Dear colleague,

An oxygen overlayer of coverage $1/2$ on the basal plane of ruthenium sits at $800$ K in O$_2$ of pressure $p_0$. By what factor must the pressure rise before the surface leaves this coverage, and how does that factor respond if one overlayer is destabilised, or if every O atom is bound less strongly? The hull rule gives the signs by reasoning and the sizes by a short calculation.

\textbf{Conventions and model.} Let $\Gamma_i$ be the number of O atoms per $(1\times1)$ surface cell in phase $i$. Let $f_i$ be the free energy per cell at the given temperature, minus that of the clean surface with the same amount of Ru, minus $\Gamma_i$ times half the energy of an O$_2$ molecule. The chemical potential $\mu$ of O is measured from the same half molecule. I take $f_i$ as independent of pressure, omit domain-boundary energies, and admit five phases and no oxide. Their free energies are assumed, so the results are the model's and not measured properties of ruthenium:

\begin{center}
\begin{tabular}{lccccc}
$\Gamma_i$ & $0$ & $1/4$ & $1/2$ & $3/4$ & $1$\\
$f_i$ (eV) & $0$ & $-0.66$ & $-1.21$ & $-1.64$ & $-1.99$
\end{tabular}
\end{center}

At $p_0$ I assume $\mu_0=-1.76$ eV. For an ideal gas in equilibrium with the surface, $\mu$ is half the chemical potential of O$_2$, hence
\begin{equation}
\mu-\mu_0=\tfrac12 k_BT\ln(p/p_0).
\end{equation}

\textbf{The rule.} The surface adopts the phase with the lowest
\begin{equation}
g_i(\mu)=f_i-\Gamma_i\mu .
\end{equation}
The minimum of straight lines is concave in $\mu$. Phase $i$ attains it exactly when, for every $j$,
\begin{equation}
f_j\ge f_i+\mu(\Gamma_j-\Gamma_i).
\end{equation}
This says that a line of slope $\mu$ through the point $(\Gamma_i,f_i)$ has no other point below it. The stable phases therefore lie on the lower convex hull of $f$ against $\Gamma$. Neighbouring hull vertices $i$ and $j$ coexist at the slope of the edge between them,
\begin{equation}
\mu_{ij}=\frac{f_j-f_i}{\Gamma_j-\Gamma_i}.
\end{equation}
Slopes increase along a convex hull, so coverage never falls as $\mu$ rises.

In the model the successive slopes are $-2.64$, $-2.20$, $-1.72$ and $-1.40$ eV. They increase, so all five phases are hull vertices, and $\mu_0$ lies in the interval of coverage $1/2$.

\textbf{Prediction by reasoning.} Make one change at a time.

\emph{(a) Raise the pressure by a factor of $10$.} The hull stays fixed and $\mu$ rises. Coverage can stay or increase, but not fall.

\emph{(b) Raise $f_{3/4}$ by $0.02$ eV.} Lifting this point makes the edge on its left less negative in slope and the edge on its right more negative. Its interval shrinks from both sides, and leaving coverage $1/2$ takes more pressure.

\emph{(c) Raise $f_{3/4}$ by $0.06$ eV instead.} If the point rises above the chord joining its neighbours, it leaves the hull. The surface then jumps from $1/2$ to $1$, and lifting the point further changes nothing.

\emph{(d) Weaken the binding of every O atom by $\varepsilon=0.1$ eV.} Each $f_i$ gains $\Gamma_i\varepsilon$. Every slope rises by $\varepsilon$, so the sequence of phases survives and all transitions move to higher pressure.

\textbf{Calculation.} For (a), equation (1) gives $\mu=-1.68$ eV, which lies between the third and fourth slopes. Coverage rises from $1/2$ to $3/4$.

For (b) and (c), let $\delta$ be the increase of $f_{3/4}$. Its neighbours are $1/4$ away in coverage, so its lower limit rises by $4\delta$ and its upper limit falls by $4\delta$. The two meet when
\begin{equation}
\delta^*=\tfrac12\left(f_{1/2}+f_1\right)-f_{3/4},
\end{equation}
which is $0.040$ eV. Change (b) is below this threshold and (c) is above it. The exit pressure is multiplied by
\begin{equation}
\exp\!\left[\frac{8\min(\delta,\delta^*)}{k_BT}\right]\qquad(\delta\ge0).
\end{equation}
In (d) it is multiplied by $\exp(2\varepsilon/k_BT)$. The exits from coverage $1/2$ are then:

\begin{center}
\begin{tabular}{lccc}
Surface & $\mu_{\rm exit}$ (eV) & $p_{\rm exit}/p_0$ & next coverage\\
\hline
unchanged & $-1.72$ & $3.19$ & $3/4$\\
(b) & $-1.64$ & $32.5$ & $3/4$\\
(c) & $-1.56$ & $331$ & $1$\\
(d) & $-1.62$ & $58.1$ & $3/4$
\end{tabular}
\end{center}

The pressure step of (a) carries the unchanged surface to coverage $3/4$. After (b), (c) or (d), the same step leaves it at $1/2$. In the model, (c) removes the $3/4$ phase from the sequence at every pressure, whereas (d) moves its interval to higher pressure.

The plot below shows the pressures at which the surface leaves coverage $1/2$ and reaches coverage $1$, against the increase $\delta$ of $f_{3/4}$, at 800 K with $\mu_0$ and the other free energies held fixed. Coverage $3/4$ is stable between the two curves, which close in on each other and meet at $\delta^*=0.040$ eV. Beyond that point a single transition from $1/2$ to $1$ remains, at a pressure that no longer depends on $\delta$.

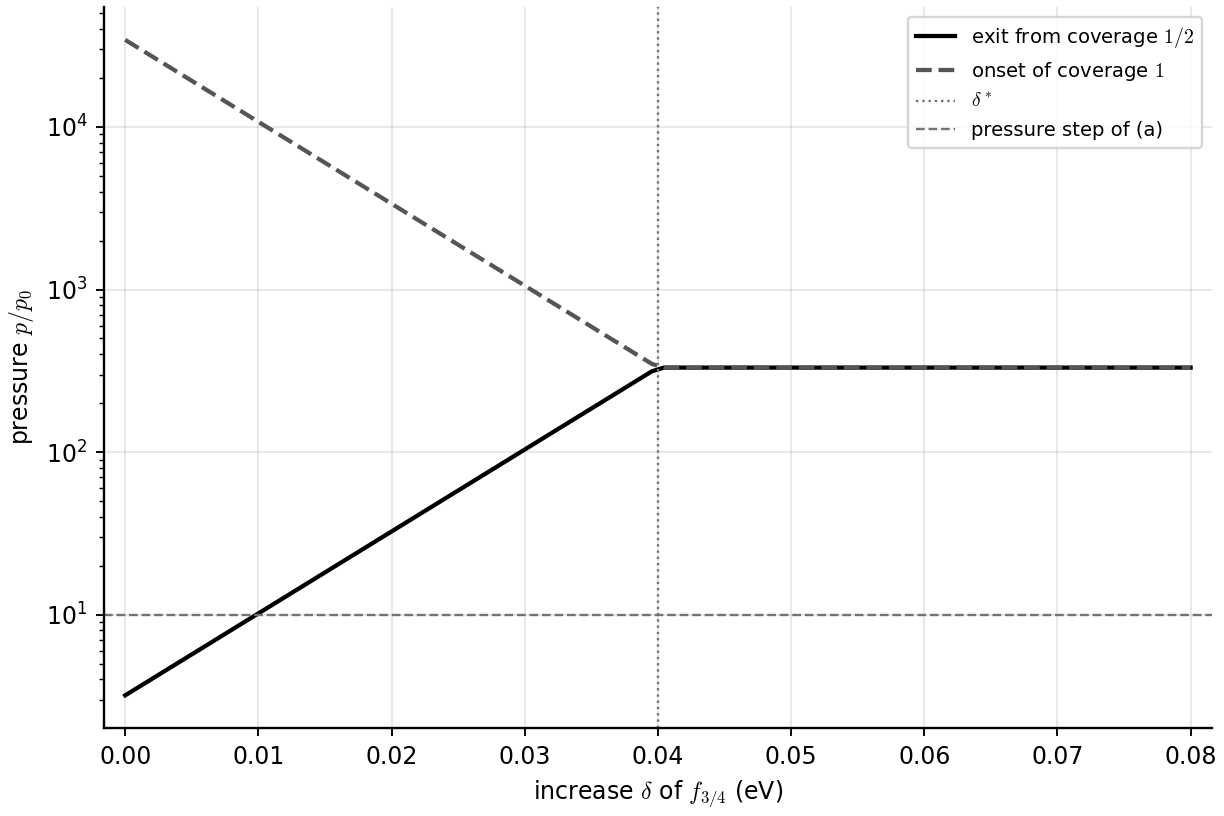

Your theory colleague